# An activation energy from a border line

A molecular bridge between two metal leads can carry electrons in two ways. They may tunnel beneath its energy levels, or be thermally excited into those levels and cross resonantly. Tunnelling weakens with every added site, while resonant transport weakens on cooling. The border where the two contribute equally therefore links length to temperature, and its slope contains an energy.

The map below is for a model bridge of $N$ identical sites, each at energy $\Delta$ above the Fermi level. Neighbouring sites are coupled by a hopping $t$, and $\Gamma$ measures the coupling to the leads. The electrons do not interact, and they keep their phase all the way across.

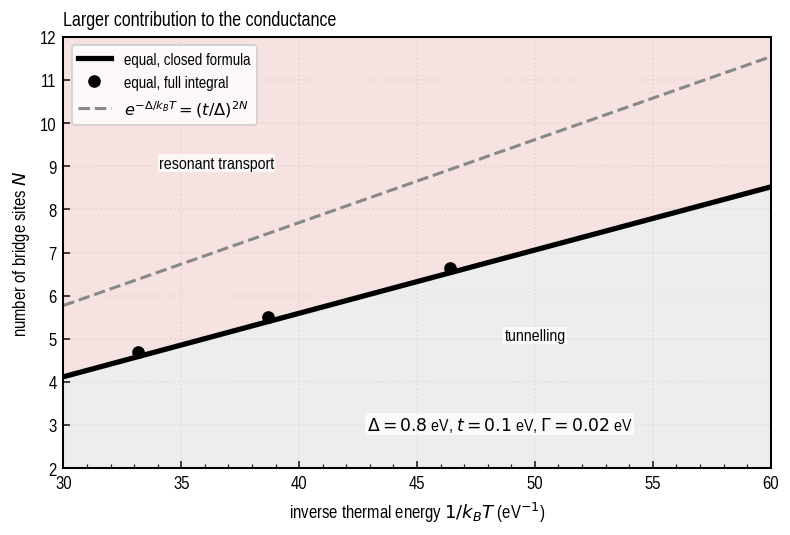

## The exchange rate between length and cold

One extra site divides the tunnelling conductance by about $(\Delta/t)^2 = 64$. To stay on the border, the resonant conductance must fall by the same factor. If its activation energy is $E_a$, it falls as $e^{-E_a/k_BT}$ over a modest temperature range. Equal losses along the border then require

$$E_a = \ln 64 \times \text{slope} \approx 4.16 \times \text{slope}.$$

Try this first on the dashed line, which simply balances $e^{-\Delta/k_BT}$ against the tunnelling decay. It rises from about 5.8 to 11.5 sites across the 30 eV$^{-1}$ of the plot. Since $N$ is a pure number, the slope is an energy, 0.19 eV, and $4.16 \times 0.19 \approx 0.79$ eV, which is $\Delta$ to within reading error.

Now do the same for the solid line, using its heights at the left and right edges. The energy comes out lower by nearly $2t$. Hopping spreads the site levels into a band reaching from $\Delta-2t$ to $\Delta+2t$, and the thermally excited current flows mainly through the bottom of it. The shallower slope thus locates the band edge, although no energy level is drawn.

## Why the slope is safer than the height

Tunnelling is proportional to $\Gamma^2$, resonant transport only to $\Gamma$. Contacts ten times weaker would therefore lower the solid line by $\ln 10/4.16 \approx 0.55$ site at every temperature, leaving its slope unchanged. A single crossover length mixes the contacts with the energy levels; two crossover lengths at different temperatures separate them.

The slope also suffers little from the approximations behind the solid line. The black points, calculated for the same contacts, come from integrating the conductance over all energies, and they sit slightly above the line. Since their offset is nearly constant, they give almost the same activation energy.

The method relies on a resonant conductance that does not depend on length. If vibrations destroy the electron's phase between one site and the next, transport becomes a chain of separate hops with its own length dependence, and the slope needs a new interpretation.